# Temperature window for drying near the critical point

## Result

Two parallel resist lines of height $H$, width $W$ and clear spacing $S$ stand alone on a rigid substrate. The gap between them holds a liquid in contact with its own vapour, and the outer faces are dry. Let the surface tension follow

$$\gamma(T)=\gamma_0\left(1-\frac{T}{T_c}\right)^{m},\qquad T<T_c,\quad m>0 .$$

The pair withstands the meniscus throughout drying at temperature $T$ if and only if

$$\boxed{\,1-\frac{T}{T_c}<\left[\frac{E\,W^3S^2}{24\,(1-\nu^2)\,H^4\,\gamma_0\cos\theta}\right]^{1/m}}$$

Here $E$ is Young's modulus, $\nu$ Poisson's ratio and $\theta$ the contact angle measured through the liquid, with $\cos\theta>0$. Write $x$ for the expression in square brackets. For $x<1$ the drying window is

$$T_c\left(1-x^{1/m}\right)<T<T_c .$$

For $x\ge 1$ the condition holds at every temperature $0<T<T_c$ at which the surface-tension law applies.

A path that takes the liquid above the critical pressure, then above the critical temperature, and vents it there forms no meniscus. On such a path the condition is not needed.

## Premises and conventions

1. **Lines.** Each line is a linearly elastic, isotropic plate, clamped at its foot and long compared with $H$. Thin-plate bending with small slopes is used; shear and the compliance of the foot are left out. $E$ and $\nu$ do not depend on temperature or on the fluid.
2. **Meniscus.** The interface is sharp and uniform along the lines. It meets both walls at the height $z=h$, measured from the foot, and $h$ falls from $H$ to 0 during drying. The walls are treated as parallel where the curvature of the meniscus is computed.
3. **Load.** The transverse load is the pressure difference between vapour and liquid. Gravity is left out, so the liquid pressure is uniform. The transverse pull $\gamma\sin\theta$ per unit length at the contact line is also left out; it vanishes for $\theta=0$.
4. **Slow motion.** Temperature is uniform, inertia is left out, and the lines take the bent shape that belongs to the momentary uniform pressure. Disturbances move both lines equally at fixed $h$.
5. **Withstanding.** The pair withstands the meniscus if, for every $h$ from $H$ down to 0, it has an equilibrium with an open gap to which it returns after a small disturbance.
6. **Phases.** The fluid is pure, and the fluid in the gap has the phase diagram of the bulk fluid.

Deflections are counted positive toward the gap.

## Proof

### Step 1: Capillary pressure

Between parallel walls a distance $g$ apart, the meniscus is a circular arc of radius $R$. The contact angle fixes $R\cos\theta=g/2$. The interface is curved in one direction, so the Young–Laplace law gives

$$q=\frac{\gamma}{R}=\frac{2\gamma\cos\theta}{g}. \tag{1}$$

Since $\cos\theta>0$, the liquid has the lower pressure. Vapour pressure on the outer face therefore pushes each line toward the gap with the net pressure $q$ over $0<z<h$. Above $h$ both faces are in vapour and the net pressure is zero.

### Step 2: Bending stiffness

A long line cannot contract along its length when it bends. Its bending stress at distance $y$ from the mid-plane is therefore $E y\,w''/(1-\nu^2)$, where $w(z)$ is the deflection. The moment per unit length of line is $D\,w''$ with

$$D=\frac{E}{1-\nu^2}\int_{-W/2}^{W/2}y^2\,dy=\frac{E W^3}{12(1-\nu^2)}. \tag{2}$$

### Step 3: Deflection at the meniscus

The pressure acting between $z$ and $h$ has the resultant $q(h-z)$ and the lever arm $(h-z)/2$. Hence

$$D\,w''(z)=\frac{q(h-z)^2}{2},\qquad w(0)=w'(0)=0,\qquad 0\le z\le h .$$

Two integrations give

$$w(z)=\frac{q}{24D}\left[(h-z)^4-h^4+4h^3z\right].$$

At the meniscus the deflection and slope are

$$\delta\equiv w(h)=\frac{q h^4}{8D},\qquad w'(h)=\frac{q h^3}{6D}. \tag{3}$$

### Step 4: Feedback through the gap

Both lines carry the same pressure and have the same stiffness, so both deflect by $\delta$. The gap at the meniscus becomes $g=S-2\delta$. Inserting (1) into (3) gives

$$\delta=\frac{h^4}{8D}\,\frac{2\gamma\cos\theta}{S-2\delta},$$

and therefore

$$\delta(S-2\delta)=\frac{\gamma\cos\theta\,h^4}{4D}. \tag{4}$$

For an open gap, $0\le\delta<S/2$. On this interval the left side has the derivative $S-4\delta$. It rises from zero to its maximum at $\delta=S/4$ and then falls. The maximum is

$$\frac{S}{4}\left(S-\frac{S}{2}\right)=\frac{S^2}{8}.$$

Equation (4) thus has two solutions, one solution or none, according to whether its right side is below, equal to or above $S^2/8$. Define the critical surface tension for a meniscus at height $h$ by equality:

$$\gamma_*(h)=\frac{D S^2}{2h^4\cos\theta}=\frac{E W^3S^2}{24(1-\nu^2)h^4\cos\theta}. \tag{5}$$

With $\lambda_h=\gamma/\gamma_*(h)$, the solutions for $\lambda_h\le1$ are

$$\delta_\pm=\frac{S}{4}\left(1\pm\sqrt{1-\lambda_h}\right). \tag{6}$$

### Step 5: Which equilibrium is stable

Holding the deflection $\delta$ requires the pressure $8D\delta/h^4$, by (3). The meniscus supplies $2\gamma\cos\theta/(S-2\delta)$. Their difference is the net restoring pressure

$$P(\delta)=\frac{8D\delta}{h^4}-\frac{2\gamma\cos\theta}{S-2\delta}.$$

Differentiate at fixed $h$, then eliminate $\gamma\cos\theta$ with (4):

$$\frac{dP}{d\delta}=\frac{8D}{h^4}-\frac{4\gamma\cos\theta}{(S-2\delta)^2}
=\frac{8D}{h^4}\,\frac{S-4\delta}{S-2\delta}. \tag{7}$$

The derivative is positive for $\delta<S/4$. The solution $\delta_-$ is therefore stable when $\lambda_h<1$, while $\delta_+$ is unstable.

At $\lambda_h=1$ the two merge at $S/4$. Any further closing then makes the capillary pressure exceed the elastic pressure, because the left side of (4) has passed its maximum. For $\lambda_h>1$ the capillary pressure exceeds the elastic pressure at every open gap, and the lines close. A stable equilibrium at meniscus height $h$ thus exists if and only if $\gamma<\gamma_*(h)$.

### Step 6: The full gap sets the limit

Drying starts at $h=H$, so $\gamma<\gamma_*(H)$ is necessary. It is also sufficient for equilibrium at the meniscus at every later height, since (5) gives $\gamma_*(h)\ge\gamma_*(H)$ for $h\le H$.

It remains to show that the dry tops above the meniscus do not touch. Above $h$ the line is straight, so (3) gives

$$w(H)=\delta+w'(h)(H-h)=\frac{q h^3(4H-h)}{24D}=\delta\,\frac{4H-h}{3h}.$$

Let $r=h/H$, with $0<r\le1$, and $\lambda=\gamma/\gamma_*(H)<1$. From (5), $\lambda_h=\lambda r^4$. Since $\sqrt{1-u}\ge1-u$ for $0\le u\le1$, the stable solution obeys

$$\delta_-\le\frac{S}{4}\lambda r^4<\frac{S}{4}r^4 .$$

Consequently

$$w(H)<\frac{S}{12}\,r^3(4-r)\le\frac{S}{4}.$$

The last inequality follows because $r^3(4-r)$ has the derivative $4r^2(3-r)>0$ and equals 3 at $r=1$. The deflection increases with $z$, so the tops are the closest points of the two lines, and their gap stays larger than $S/2$. As $h\to0$ the deflection tends to zero. The single condition $\gamma<\gamma_*(H)$ therefore covers the whole removal of the liquid.

### Step 7: From surface tension to temperature

Insert the surface-tension law into $\gamma<\gamma_*(H)$:

$$\gamma_0\left(1-\frac{T}{T_c}\right)^m<\frac{E W^3S^2}{24(1-\nu^2)H^4\cos\theta}.$$

Division by $\gamma_0>0$ keeps the inequality. For $m>0$ the power $1/m$ is an increasing function of a positive argument, so taking it also keeps the inequality. This gives the boxed condition. All steps are reversible, which proves both directions. $\blacksquare$

### Step 8: The path without a meniscus

Liquid and vapour of a pure fluid coexist on the curve $p=p_{\rm sat}(T)$, which ends at the critical point $(T_c,p_c)$. By the Clapeyron equation, with positive latent heat and positive volume change of vaporisation, $p_{\rm sat}$ increases with $T$. Hence $p_{\rm sat}(T)<p_c$ for $T<T_c$.

Start with the cell full of liquid at $T_1<T_c$ and $p_1>p_{\rm sat}(T_1)$, and proceed as follows:

1. Raise the pressure at $T_1$ to $p_2>p_c$. The pressure stays above $p_{\rm sat}(T_1)$.
2. Heat at $p_2$ to $T_2>T_c$. Below $T_c$ the pressure exceeds $p_{\rm sat}(T)$; from $T_c$ upward the path is at a pressure above that of the critical point.
3. Vent at $T_2$. No liquid–vapour coexistence curve exists at this temperature.

The path never meets the coexistence curve or its end point. By premise 6, no liquid–vapour interface forms in the gap, and the capillary load (1) is absent. The lines end in gas at $T_2$.

## Consequences

**Width of the window.** For $x<1$, the width $\Delta T=T_c x^{1/m}$ scales as

$$\Delta T\propto E^{1/m}\,W^{3/m}\,S^{2/m}\,H^{-4/m}.$$

**Greatest height at a given temperature.** Solving $\gamma(T)=\gamma_*(H)$ for the height gives the bound

$$H<H_{\max}(T)=\left[\frac{E W^3S^2}{24(1-\nu^2)\gamma(T)\cos\theta}\right]^{1/4}. \tag{8}$$

**Weight of the feedback.** Suppose the pressure were held at its initial value $2\gamma\cos\theta/S$, and collapse were identified with contact at $\delta=S/2$. Equation (3) with $h=H$ would then give $\gamma\cos\theta=2DS^2/H^4$, four times the threshold in (5). The growth of the capillary pressure as the gap narrows thus lowers the tolerable surface tension by a factor of four.

## Numerical illustration: tall HSQ lines dried from carbon dioxide

The following is a model of hydrogen silsesquioxane (HSQ) lines in carbon dioxide. Its material parameters are assumed, so the resulting temperatures belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| Line height $H$ | 300 nm | given |
| Line width $W$ | 20 nm | given |
| Spacing $S$ | 40 nm | given |
| Young's modulus $E$ | 5 GPa | assumed |
| Poisson's ratio $\nu$ | 0.3 | assumed |
| Critical temperature $T_c$ | 300 K | assumed |
| Surface-tension amplitude $\gamma_0$ | 0.08 N/m | assumed |
| Exponent $m$ | 1.25 | assumed |
| Contact angle $\theta$ | 0 | assumed |

Equation (5) gives the critical surface tension $\gamma_*(H)$ = 3.62 × 10⁻⁴ N/m. Division by $\gamma_0$ gives $x=\gamma_*(H)/\gamma_0$ = 0.00452. The boxed condition becomes

$1-T/T_c$ < 0.0133.

The window is 3.99 K wide and extends from 296.0 K up to the critical temperature of 300 K.

Two drying temperatures inside the liquid range of the model show the two outcomes:

| $T$ (K) | $\gamma(T)$ (N/m) | $\gamma(T)/\gamma_*(H)$ | Outcome |
|---:|---:|---:|---|
| 290 | 0.00114 | 3.15 | collapse |
| 298 | 1.52 × 10⁻⁴ | 0.421 | withstands |

At 298 K, with the gap still full, equation (6) gives a deflection of 2.39 nm for each line top. The gap there is then 35.2 nm. At 290 K, equation (8) limits the height to 225 nm, which is less than the height of these lines.

Step 7 gives the lower edge of the drying window, $T_c(1-x^{1/m})$, plotted here against the line height $H$ for $W$ = 20 nm, $S$ = 40 nm and the other parameters of the table. The window between this edge and $T_c$ narrows as the lines become taller. At $H$ = 300 nm the edge lies between the two drying temperatures, 290 K and 298 K.

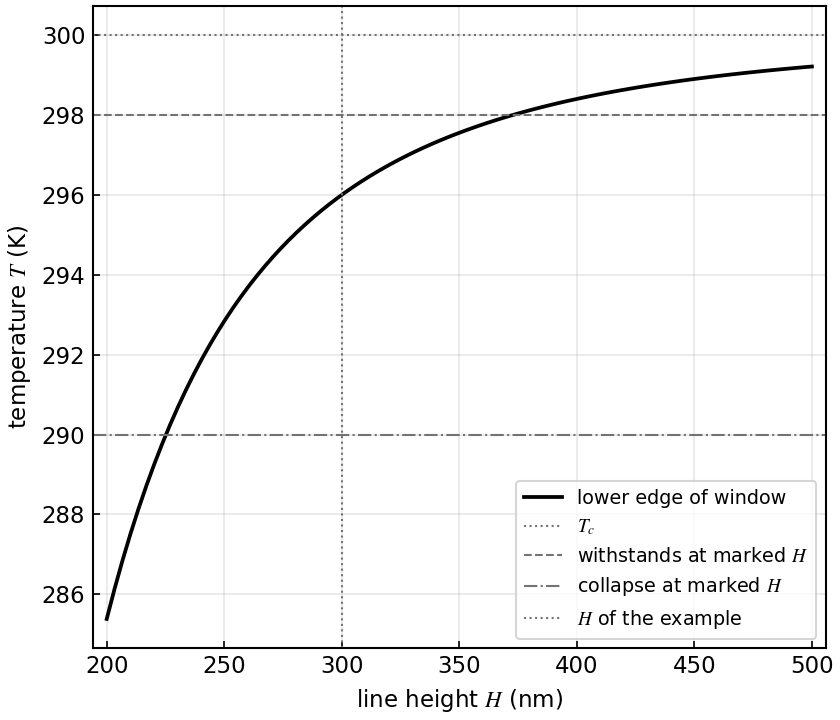

The slope at the top of a full gap is $4\delta/(3H)$ by (3). On the stable branch it stays below $S/(3H)$ = 0.0444, consistent with the small-slope premise.

For this model, drying with a meniscus therefore requires a temperature between 296.0 K and 300 K. The path of Step 8 removes this restriction by removing the meniscus.